\section{The BBK scheme: bias for a free particle and a harmonic oscillator}

\subsection{Premises and conventions}

A classical coordinate $x$ of mass $m$ is coupled to a heat bath at temperature $T$ through the Langevin equation
\begin{equation}
m\ddot x = F(x) - m\gamma\dot x + R(t).
\label{eq:langevin}
\end{equation}
The friction coefficient $\gamma>0$ is a constant with the dimension of an inverse time. The random force $R(t)$ is Gaussian white noise, with the strength prescribed by the fluctuation--dissipation theorem:
\begin{equation}
\langle R(t)\rangle = 0, \qquad
\langle R(t)R(t')\rangle = 2m\gamma k_BT\,\delta(t-t').
\label{eq:fdt}
\end{equation}
Angular brackets denote averages over the noise. We treat the free particle, $F=0$, with its extension to a constant force, and the harmonic oscillator, $F=-m\omega^2x$ with $\omega>0$.

In equilibrium the equipartition theorem fixes the mean square velocity of both systems and the mean square displacement of the oscillator. The Einstein relation fixes the diffusion coefficient of the free particle:
\begin{equation}
\langle \dot x^2\rangle_{\mathrm{eq}} = \frac{k_BT}{m}, \qquad
\langle x^2\rangle_{\mathrm{eq}} = \frac{k_BT}{m\omega^2}, \qquad
D = \frac{k_BT}{m\gamma}.
\label{eq:reference}
\end{equation}
These are the reference values. An integrator with time step $h$ replaces Eq.~\eqref{eq:langevin} by a recurrence for the positions $x_n$ at the times $t_n=nh$. We take the starting values $x_0$ and $x_1$ to be fixed numbers, and call the limit of an average as $n\to\infty$ its stationary value. The \emph{bias} of a quantity is the relative difference between its stationary value and its reference value. Since it is defined by an average over the noise at infinite time, the bias is a property of the recurrence and does not depend on the length of a run.

\subsection{The recurrence}

The Br\"unger--Brooks--Karplus (BBK) scheme is defined by two replacements in Eq.~\eqref{eq:langevin}. First, the white noise at $t_n$ is replaced by its mean over an interval of length $h$ centred on $t_n$,
\begin{equation}
R_n = \frac{1}{h}\int_{t_n-h/2}^{t_n+h/2} R(t)\,dt .
\end{equation}
Each $R_n$ is a linear functional of a Gaussian process and is therefore Gaussian, with zero mean. In $\langle R_nR_k\rangle$ the double integral of the delta function in Eq.~\eqref{eq:fdt} equals $h$ for $n=k$ and vanishes for different intervals. Hence
\begin{equation}
\langle R_nR_k\rangle = \frac{2m\gamma k_BT}{h}\,\delta_{nk},
\label{eq:Rn}
\end{equation}
and the $R_n$, being jointly Gaussian and uncorrelated, are independent.

Second, both time derivatives are replaced by central differences. With $F_n=F(x_n)$,
\begin{equation}
m\,\frac{x_{n+1}-2x_n+x_{n-1}}{h^2}
= F_n - m\gamma\,\frac{x_{n+1}-x_{n-1}}{2h} + R_n .
\label{eq:central}
\end{equation}
Multiplying by $h^2/m$ and collecting the terms in $x_{n+1}$ on the left gives the BBK recurrence,
\begin{equation}
\Bigl(1+\frac{\gamma h}{2}\Bigr)x_{n+1}
= 2x_n - \Bigl(1-\frac{\gamma h}{2}\Bigr)x_{n-1}
+ \frac{h^2}{m}\,(F_n+R_n).
\label{eq:bbk}
\end{equation}
We abbreviate the friction per half step and the random displacement by
\begin{equation}
g=\frac{\gamma h}{2}, \qquad \xi_n=\frac{h^2R_n}{m}.
\end{equation}
By Eq.~\eqref{eq:Rn} the variance of $\xi_n$ is
\begin{equation}
\sigma^2 = \frac{h^4}{m^2}\,\frac{2m\gamma k_BT}{h}
= 4g\,h^2\,\frac{k_BT}{m}.
\label{eq:sigma}
\end{equation}

The recurrence is causal: $x_k$ is built from the starting values and from the $\xi_j$ with $j<k$. Thus $\xi_n$ is independent of $x_n$, of $F_n$ and of all earlier positions. Multiplying Eq.~\eqref{eq:bbk} by $\xi_n$ and averaging leaves the single term $\langle\xi_n^2\rangle$ on the right, so that
\begin{equation}
\langle\xi_nx_k\rangle=0 \quad (k\le n), \qquad
\langle\xi_nx_{n+1}\rangle=\frac{\sigma^2}{1+g}.
\label{eq:causal}
\end{equation}

\subsection{Two velocities}

Equation~\eqref{eq:bbk} propagates positions, so a velocity has to be defined separately. We introduce the half-step velocity $u$ and the central-difference velocity $v$:
\begin{equation}
u_{n+1/2}=\frac{x_{n+1}-x_n}{h}, \qquad
v_n=\frac{x_{n+1}-x_{n-1}}{2h}
=\frac{u_{n+1/2}+u_{n-1/2}}{2}.
\label{eq:velocities}
\end{equation}
In these variables Eq.~\eqref{eq:central} reads
\begin{equation}
u_{n+1/2}-u_{n-1/2} = -2g\,v_n+\frac{h}{m}\,(F_n+R_n).
\label{eq:kick}
\end{equation}
Substituting $u_{n-1/2}=2v_n-u_{n+1/2}$ into Eq.~\eqref{eq:kick} expresses $u_{n+1/2}$ through $v_n$. Substituting $u_{n+1/2}=2v_n-u_{n-1/2}$ instead, and raising $n$ by one, expresses $v_{n+1}$ through $u_{n+1/2}$. One step of the scheme therefore consists of three stages:
\begin{align}
u_{n+1/2} &= (1-g)\,v_n+\frac{h}{2m}\,(F_n+R_n), \label{eq:stage1}\\
x_{n+1} &= x_n+h\,u_{n+1/2}, \label{eq:stage2}\\
v_{n+1} &= \frac{1}{1+g}\Bigl[u_{n+1/2}+\frac{h}{2m}\,(F_{n+1}+R_{n+1})\Bigr]. \label{eq:stage3}
\end{align}
The velocity that this form carries at whole steps is the central difference $v_n$. Its equivalence to Eq.~\eqref{eq:bbk} requires that the random force $R_{n+1}$ in the last stage of one step be used again in the first stage of the next.

\subsection{The free particle}

\paragraph{Half-step velocity.}
Set $F_n=0$ in Eq.~\eqref{eq:kick} and write $2v_n=u_{n+1/2}+u_{n-1/2}$. The result is a first-order recurrence,
\begin{equation}
u_{n+1/2}=a\,u_{n-1/2}+\frac{\xi_n}{(1+g)h},
\qquad a=\frac{1-g}{1+g}.
\label{eq:free}
\end{equation}
For every $g>0$ we have $|a|<1$, and the combinations needed below are
\begin{equation}
1+a=\frac{2}{1+g}, \qquad
1-a=\frac{2g}{1+g}, \qquad
1-a^2=\frac{4g}{(1+g)^2}.
\label{eq:aids}
\end{equation}
Iterating Eq.~\eqref{eq:free} back to the start gives
\begin{equation}
u_{n+1/2}=a^n u_{1/2}+\frac{1}{(1+g)h}\sum_{j=0}^{n-1}a^j\,\xi_{n-j}.
\end{equation}
The first term tends to zero as $n\to\infty$. The second is a sum of independent Gaussian variables of zero mean, whose variances add to a geometric series. With Eqs.~\eqref{eq:aids} and~\eqref{eq:sigma} the stationary value is
\begin{equation}
\langle u^2\rangle
=\frac{\sigma^2}{(1+g)^2h^2}\,\frac{1}{1-a^2}
=\frac{\sigma^2}{4gh^2}
=\frac{k_BT}{m}.
\label{eq:ufree}
\end{equation}
The half-step velocity of a free particle thus has the Maxwell distribution at any step size.

To find its time correlation, multiply Eq.~\eqref{eq:free} by a half-step velocity earlier than $u_{n+1/2}$ and average. The noise term drops out by Eq.~\eqref{eq:causal}, so each further step of separation contributes one factor $a$:
\begin{equation}
\langle u_{n+k+1/2}\,u_{n+1/2}\rangle=a^{|k|}\,\frac{k_BT}{m}.
\label{eq:ucorr}
\end{equation}

\paragraph{Central-difference velocity.}
By Eq.~\eqref{eq:velocities}, $v_n$ is the mean of two successive half-step velocities. Squaring it produces two terms with $k=0$ and a cross term with $k=1$:
\begin{equation}
\langle v^2\rangle
=\frac14\Bigl[2\langle u^2\rangle+2\langle u_{n+1/2}\,u_{n-1/2}\rangle\Bigr]
=\frac{1+a}{2}\,\frac{k_BT}{m}.
\end{equation}
The first of Eqs.~\eqref{eq:aids} turns this into the first main result,
\begin{equation}
\boxed{\;\langle v^2\rangle=\frac{k_BT/m}{1+\gamma h/2}\;}
\label{eq:vfree}
\end{equation}
valid for all $\gamma>0$ and $h>0$. The derivation shows where the deficit arises. Each of the two half-step velocities has the equilibrium variance, but their correlation coefficient $a$ is less than one, and so their mean has a smaller variance than either.

\paragraph{Diffusion and drift.}
The displacement in $N$ steps is $h$ times the sum of $N$ successive half-step velocities. Its square contains $N$ diagonal terms and $2(N-k)$ terms of separation $k$. By Eq.~\eqref{eq:ucorr}, in the stationary state of the velocity,
\begin{equation}
\langle(x_{n+N}-x_n)^2\rangle
=h^2\,\frac{k_BT}{m}\Bigl[N+2\sum_{k=1}^{N-1}(N-k)\,a^k\Bigr].
\end{equation}
The weighted sum is a sum of partial geometric series,
\begin{equation}
\sum_{k=1}^{N-1}(N-k)\,a^k
=\sum_{l=0}^{N-1}\frac{a\,(1-a^l)}{1-a}
=\frac{a}{1-a}\Bigl[N-\frac{1-a^N}{1-a}\Bigr].
\end{equation}
From Eqs.~\eqref{eq:aids} we have $(1+a)/(1-a)=1/g$ and $2a/(1-a)^2=(1-g^2)/(2g^2)$. Inserting these and $g=\gamma h/2$ yields
\begin{equation}
\langle(x_{n+N}-x_n)^2\rangle
=\frac{2k_BT}{m\gamma}\Bigl[Nh-\frac{1-g^2}{\gamma}\,(1-a^N)\Bigr].
\label{eq:msd}
\end{equation}
The second term in the bracket stays bounded as $N\to\infty$. The diffusion coefficient, defined as the limit of the mean square displacement divided by $2Nh$, is therefore $k_BT/(m\gamma)$, the reference value in Eq.~\eqref{eq:reference}.

For a constant force $F$, the stationary average of Eq.~\eqref{eq:kick} gives $2g\langle v\rangle=hF/m$, that is, $\langle v\rangle=F/(m\gamma)$. This is also the drift velocity obtained by averaging Eq.~\eqref{eq:langevin}. The deviation of $u$ from its mean obeys Eq.~\eqref{eq:free} unchanged, so Eq.~\eqref{eq:vfree} then gives the variance of $v$ about the drift. Diffusion and drift are free of bias although the variance of $v$ is not.

\subsection{The harmonic oscillator}

For $F_n=-m\omega^2x_n$ define
\begin{equation}
\Omega=\omega h, \qquad b=1-\frac{\Omega^2}{2}.
\end{equation}
The recurrence~\eqref{eq:bbk} becomes
\begin{equation}
(1+g)\,x_{n+1}=2b\,x_n-(1-g)\,x_{n-1}+\xi_n .
\label{eq:ho}
\end{equation}

\paragraph{Existence of a stationary state.}
Without the noise term, $x_n=z^n$ solves Eq.~\eqref{eq:ho} when $z$ is one of the roots $z_\pm$ of
\begin{equation}
p(z)=(1+g)\,z^2-2b\,z+(1-g).
\end{equation}
The product of the roots and the values of $p$ at $z=\pm1$ are
\begin{equation}
z_+z_-=a, \qquad p(1)=\Omega^2, \qquad p(-1)=4-\Omega^2 .
\end{equation}
Suppose that $0<\Omega<2$. If the roots are a complex conjugate pair, then $|z_\pm|^2=a<1$. If they are real, $p$ is negative or zero on the closed interval between them. Because $p(1)$ and $p(-1)$ are both positive, this interval contains neither $1$ nor $-1$. Both roots then lie above $1$, or both below $-1$, or both between $-1$ and $1$. The first two cases would give a product greater than one, which contradicts $|a|<1$. In every case, therefore, both roots lie inside the unit circle.

Suppose instead that $\Omega\ge2$. Then $p(-1)\le0$, while $p$ is positive at large negative $z$, so one root satisfies $z\le-1$. It follows that both roots lie inside the unit circle if and only if
\begin{equation}
\omega h<2 ,
\label{eq:stable}
\end{equation}
a condition that does not contain $\gamma$.

By linearity, $x_n$ is a solution of the noise-free recurrence, fixed by the starting values, plus the responses to the individual random displacements:
\begin{equation}
x_n=x_n^{\mathrm{hom}}+\sum_{j=1}^{n-1}G_j\,\xi_{n-j}, \qquad
G_j=\frac{z_+^{\,j}-z_-^{\,j}}{(1+g)(z_+-z_-)}.
\label{eq:response}
\end{equation}
Here $G_j$ is the noise-free solution with $G_0=0$ and $G_1=1/(1+g)$; for a double root the quotient is read as its limit. Under condition~\eqref{eq:stable}, $x_n^{\mathrm{hom}}$ decays to zero and $\sum_jG_j^2$ converges. The positions then approach a stationary Gaussian process of zero mean that does not depend on the starting values. For $\Omega\ge2$ the $G_j$ do not decay, and the variance $\sigma^2\sum_jG_j^2$ grows without bound. We assume Eq.~\eqref{eq:stable} from here on.

\paragraph{Position variance.}
In the stationary state the covariance
\begin{equation}
C_k=\langle x_{n+k}\,x_n\rangle=C_{-k}
\end{equation}
is independent of $n$. Multiply Eq.~\eqref{eq:ho} in turn by $x_n$, $x_{n-1}$ and $x_{n+1}$, and average. By Eq.~\eqref{eq:causal} the noise drops out of the first two averages and contributes $\sigma^2/(1+g)$ to the third:
\begin{align}
(1+g)\,C_1&=2b\,C_0-(1-g)\,C_1, \label{eq:yw1}\\
(1+g)\,C_2&=2b\,C_1-(1-g)\,C_0, \label{eq:yw2}\\
(1+g)\,C_0&=2b\,C_1-(1-g)\,C_2+\frac{\sigma^2}{1+g}. \label{eq:yw3}
\end{align}
These are three linear equations for $C_0$, $C_1$ and $C_2$. The friction cancels from Eq.~\eqref{eq:yw1}, which gives $C_1$, and Eq.~\eqref{eq:yw2} then gives $C_2$:
\begin{equation}
C_1=b\,C_0, \qquad C_2=\frac{2b^2-(1-g)}{1+g}\,C_0 .
\label{eq:c12}
\end{equation}
Insert both into Eq.~\eqref{eq:yw3}, multiply by $1+g$, and collect the terms in $C_0$:
\begin{equation}
\Bigl[(1+g)^2-(1-g)^2-2b^2(1+g)+2b^2(1-g)\Bigr]C_0=\sigma^2 .
\end{equation}
The first two terms in the bracket sum to $4g$ and the last two to $-4gb^2$, so the bracket equals $4g(1-b^2)$. The factor $4g$ also occurs in $\sigma^2$, Eq.~\eqref{eq:sigma}, and cancels:
\begin{equation}
(1-b^2)\,C_0=h^2\,\frac{k_BT}{m}.
\label{eq:key}
\end{equation}
Finally,
\begin{equation}
1-b^2=(1-b)(1+b)=\frac{\Omega^2}{2}\Bigl(2-\frac{\Omega^2}{2}\Bigr)
=\omega^2h^2\Bigl(1-\frac{\omega^2h^2}{4}\Bigr),
\end{equation}
and we obtain the second main result,
\begin{equation}
\boxed{\;\langle x^2\rangle=\frac{k_BT}{m\omega^2}\,\frac{1}{1-\omega^2h^2/4}\;}
\label{eq:xho}
\end{equation}
valid for $\gamma>0$ and $0<\omega h<2$. The variance exceeds the equilibrium value and diverges as the stability limit is approached. It is independent of $\gamma$, so no choice of the friction reduces this bias. Since $x_n$ is Gaussian, its distribution is the Boltzmann distribution at temperature $T$ of a softer oscillator, with force constant $m\omega^2(1-\omega^2h^2/4)$.

\paragraph{Velocity variances.}
Both velocities are differences of positions, so their variances follow from the same covariances. For the half-step velocity, with $2(1-b)=\omega^2h^2$,
\begin{equation}
\langle u^2\rangle=\frac{2(C_0-C_1)}{h^2}=\omega^2C_0
=\frac{k_BT/m}{1-\omega^2h^2/4}.
\label{eq:uho}
\end{equation}
For the central difference, Eq.~\eqref{eq:c12} gives $C_0-C_2=2(1-b^2)C_0/(1+g)$, and with Eq.~\eqref{eq:key}
\begin{equation}
\langle v^2\rangle=\frac{2(C_0-C_2)}{4h^2}
=\frac{(1-b^2)\,C_0}{(1+g)\,h^2}
=\frac{k_BT/m}{1+\gamma h/2}.
\label{eq:vho}
\end{equation}
The frequency has cancelled: the free-particle result~\eqref{eq:vfree} holds unchanged for every stable oscillator. The half-step velocity, by contrast, acquires the same bias as the position, and Eq.~\eqref{eq:uho} reduces to Eq.~\eqref{eq:ufree} as $\omega\to0$. The equal-time cross correlation vanishes,
\begin{equation}
\langle x_nv_n\rangle=\frac{C_1-C_{-1}}{2h}=0 ,
\end{equation}
so the jointly Gaussian variables $x_n$ and $v_n$ are independent in the stationary state.

\subsection{A discrete energy balance}

The cancellation of $\omega$ from Eq.~\eqref{eq:vho} can be traced to an energy balance. Multiply Eq.~\eqref{eq:kick} by $mv_n$. On the left use $v_n=(u_{n+1/2}+u_{n-1/2})/2$, which produces a difference of squares. In the force term use $hv_n=(x_{n+1}-x_{n-1})/2$, which produces a difference of products of neighbouring positions. The outcome is
\begin{equation}
H_{n+1/2}-H_{n-1/2}=-m\gamma h\,v_n^2+h\,R_nv_n ,
\label{eq:balance}
\end{equation}
where
\begin{equation}
H_{n+1/2}=\frac{m}{2}\,u_{n+1/2}^2+\frac{m\omega^2}{2}\,x_nx_{n+1}.
\label{eq:H}
\end{equation}
Without friction and noise, $H$ is conserved. With them, its mean is constant in the stationary state, so the loss to friction equals the work of the random force: $m\gamma\langle v^2\rangle=\langle R_nv_n\rangle$.

To evaluate this work, take Eq.~\eqref{eq:stage3} with $n$ lowered by one. The force $R_n$ is independent of $u_{n-1/2}$ and of $F_n$, and hence
\begin{equation}
\langle R_nv_n\rangle=\frac{h\,\langle R_n^2\rangle}{2m(1+g)}
=\frac{\gamma k_BT}{1+g}.
\end{equation}
Division by $m\gamma$ reproduces Eq.~\eqref{eq:vho}. The frequency enters Eq.~\eqref{eq:balance} through $H$, whose mean change is zero, and so it cannot appear in $\langle v^2\rangle$.

The function $H$ also accounts for the position bias. Introduce the midpoint $y_{n+1/2}=(x_n+x_{n+1})/2$. Dropping the half-step index, we have $x_n=y-hu/2$ and $x_{n+1}=y+hu/2$, so that $x_nx_{n+1}=y^2-h^2u^2/4$ and
\begin{equation}
H=\frac{m}{2}\Bigl(1-\frac{\omega^2h^2}{4}\Bigr)u^2+\frac{m\omega^2}{2}\,y^2 .
\label{eq:Hmid}
\end{equation}
This quadratic form is positive definite under condition~\eqref{eq:stable}. From Eqs.~\eqref{eq:c12} and~\eqref{eq:xho}, with $(1+b)/2=1-\Omega^2/4$,
\begin{equation}
\langle y^2\rangle=\frac{C_0+C_1}{2}=\frac{k_BT}{m\omega^2}, \qquad
\langle yu\rangle=\frac{\langle x_{n+1}^2\rangle-\langle x_n^2\rangle}{2h}=0 .
\label{eq:mid}
\end{equation}
Together with Eq.~\eqref{eq:uho}, these moments show that the stationary Gaussian density of $(y,u)$ is proportional to $\exp(-H/k_BT)$. The scheme thus samples a Boltzmann distribution at the bath temperature, but for the discrete energy $H$. The midpoint has the equilibrium variance, and the whole-step position $x_n=y-hu/2$ has the variance $\langle y^2\rangle+h^2\langle u^2\rangle/4$. The second term is the whole of the excess in Eq.~\eqref{eq:xho}.

\subsection{Apparent temperatures and the choice of step}

Applying the equipartition formulas~\eqref{eq:reference} to the stationary averages defines a configurational and a kinetic temperature,
\begin{equation}
T_x=\frac{m\omega^2\langle x^2\rangle}{k_B}=\frac{T}{1-\omega^2h^2/4},
\qquad
T_v=\frac{m\langle v^2\rangle}{k_B}=\frac{T}{1+\gamma h/2}.
\label{eq:temps}
\end{equation}
The corresponding biases are
\begin{equation}
\delta_x=\frac{T_x}{T}-1=\frac{\omega^2h^2/4}{1-\omega^2h^2/4},
\qquad
\delta_v=\frac{T_v}{T}-1=-\frac{\gamma h/2}{1+\gamma h/2}.
\label{eq:biases}
\end{equation}
They have opposite signs and different orders. As $h\to0$ at fixed $\omega$ and $\gamma$, $\delta_x$ vanishes as $\omega^2h^2/4$ and $\delta_v$ as $-\gamma h/2$.

Three consequences follow. First, $T_v$ contains no information about $\omega h$. By lowering $\gamma$ one can bring $T_v$ as close to $T$ as desired while $T_x$ stays where it is, so agreement of $T_v$ with $T$ does not establish that the positions are sampled correctly.

Second, no rescaling of the noise removes both biases. Every stationary second moment is proportional to $\sigma^2$, so the ratio
\begin{equation}
\frac{T_x}{T_v}=\frac{1+\gamma h/2}{1-\omega^2h^2/4}>1
\label{eq:ratio}
\end{equation}
is unaffected by a change of the noise strength. Multiplying $\sigma^2$ by $1+g$ restores $T_v=T$, but raises $T_x$ by the same factor. The biases of the two variances can instead be removed by a change of the measured variables: by Eqs.~\eqref{eq:mid} and~\eqref{eq:vho}, the midpoint $y$ and the scaled velocity $\sqrt{1+g}\,v_n$ have the equilibrium variances for the harmonic force.

Third, a tolerance $0<\varepsilon<1$ on the biases limits the step. Both $\delta_x$ and $|\delta_v|$ increase with $h$. Solving $\delta_x\le\varepsilon$ and $|\delta_v|\le\varepsilon$ for $h$ gives, respectively,
\begin{equation}
h\le h_x=\frac{2}{\omega}\sqrt{\frac{\varepsilon}{1+\varepsilon}},
\qquad
h\le h_v=\frac{2}{\gamma}\,\frac{\varepsilon}{1-\varepsilon}.
\label{eq:bounds}
\end{equation}
The first bound implies the stability condition~\eqref{eq:stable}, because the square root is less than one.

\subsection{Coupled harmonic coordinates}

Consider $d$ coordinates $r_i$ with masses $m_i$ and potential energy $U=\frac12\sum_{ij}K_{ij}r_ir_j$, where $K$ is symmetric and positive semidefinite. Let each coordinate be advanced by Eq.~\eqref{eq:bbk} with the same $\gamma$ and $h$, and with its own independent random force of variance $2m_i\gamma k_BT/h$.

In the mass-weighted coordinates $q_i=\sqrt{m_i}\,r_i$ all masses equal one, the force matrix is $K_{ij}/\sqrt{m_im_j}$, and the covariance matrix of the random forces is $2\gamma k_BT/h$ times the unit matrix. An orthogonal transformation diagonalises the force matrix, with eigenvalues $\omega_s^2\ge0$. It leaves multiples of the unit matrix unchanged, and so it preserves both the friction term and the noise covariance. Each normal mode therefore obeys its own copy of Eq.~\eqref{eq:bbk}, with unit mass and independent noise. Modes with $\omega_s=0$ are free particles, and the others are oscillators, all of which are stable if $h$ times the highest frequency is less than $2$.

The kinetic and potential energies are sums of squares over the modes. Evaluating the kinetic energy with the central-difference velocities and using Eqs.~\eqref{eq:vfree}, \eqref{eq:vho} and~\eqref{eq:xho}, we find
\begin{equation}
\langle E_{\mathrm{kin}}\rangle=\frac{d}{2}\,\frac{k_BT}{1+\gamma h/2},
\qquad
\langle U\rangle=\frac{k_BT}{2}\sum_{\omega_s>0}\frac{1}{1-\omega_s^2h^2/4}.
\label{eq:modes}
\end{equation}
All modes share one kinetic temperature, whereas each has its own configurational temperature, which increases with its frequency. The single-oscillator formulas thus apply mode by mode to the phonons of a classical harmonic crystal.

\subsection{Illustration: the optical phonon of diamond}

The transverse optical phonon of diamond has the wavenumber $\tilde\nu=1332\ \mathrm{cm}^{-1}$ (compiled value, listed in arXiv:cond-mat/0412643). We model it as one classical harmonic mode in which two carbon atoms of mass $M=12$~amu move against each other. The coordinate $x$ is their relative displacement, and $m=M/2$ is the reduced mass. The time step is $h=2$~fs, the bath temperature is $T=300$~K, and the thermostat has an assumed friction coefficient $\gamma=20\ \mathrm{ps}^{-1}$. The results below belong to this classical model, and those that contain $\gamma$ rest on the assumed value.

With $c$ the speed of light, the angular frequency is $\omega=2\pi c\tilde\nu=251\ \mathrm{ps}^{-1}$, and the period $2\pi/\omega$ is 25.0~fs. The two dimensionless parameters of the scheme are
\begin{equation}
\omega h=0.502, \qquad \frac{\gamma h}{2}=0.020.
\end{equation}
The step lies below the stability limit $2/\omega=7.97$~fs, so a stationary state exists.

Equation~\eqref{eq:xho} gives a root mean square displacement of 2.65~pm, against the classical equilibrium value of 2.57~pm. Equation~\eqref{eq:vho} gives a root mean square central-difference velocity of 638~m/s, against 645~m/s. The biases of the variances and the apparent temperatures are
\begin{align}
\delta_x&=+6.72\,\%, & T_x&=320.2\ \mathrm{K},\\
\delta_v&=-1.96\,\%, & T_v&=294.1\ \mathrm{K}.
\end{align}
A free particle integrated with the same step and friction has the same $T_v$. The kinetic temperature thus lies below the bath temperature, while the positions of the phonon mode are distributed as if the bath were hotter, and the position bias is the larger in magnitude. Strengthening the noise until $T_v$ reads 300~K would, by Eq.~\eqref{eq:ratio}, raise $T_x$ to 326.6~K.

For a tolerance $\varepsilon=0.01$, Eq.~\eqref{eq:bounds} gives $h_x=0.793$~fs and $h_v=1.01$~fs. The step of 2~fs violates both bounds. The position bound is the stricter one, and meeting it takes 2.52 times as many steps for the same simulated time.

Which of the two biases is the larger at a given step? The plot shows $\delta_x$ and $|\delta_v|$ from Eq.~\eqref{eq:biases} against $h$ on logarithmic axes, at fixed $\omega=251\ \mathrm{ps}^{-1}$ and the assumed $\gamma=20\ \mathrm{ps}^{-1}$; the curves reach the tolerance $\varepsilon=0.01$ at $h_x$ and $h_v$. At the smallest steps the velocity bias, of first order in $h$, is the larger, but the position bias, of second order, overtakes it before either reaches the tolerance and rises steeply as $h$ approaches the stability limit of 7.97~fs.

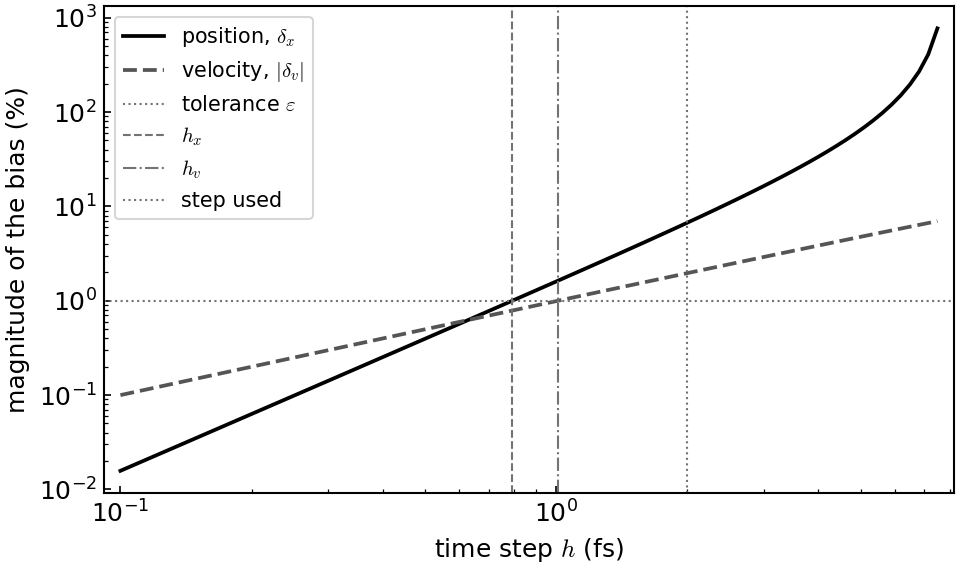

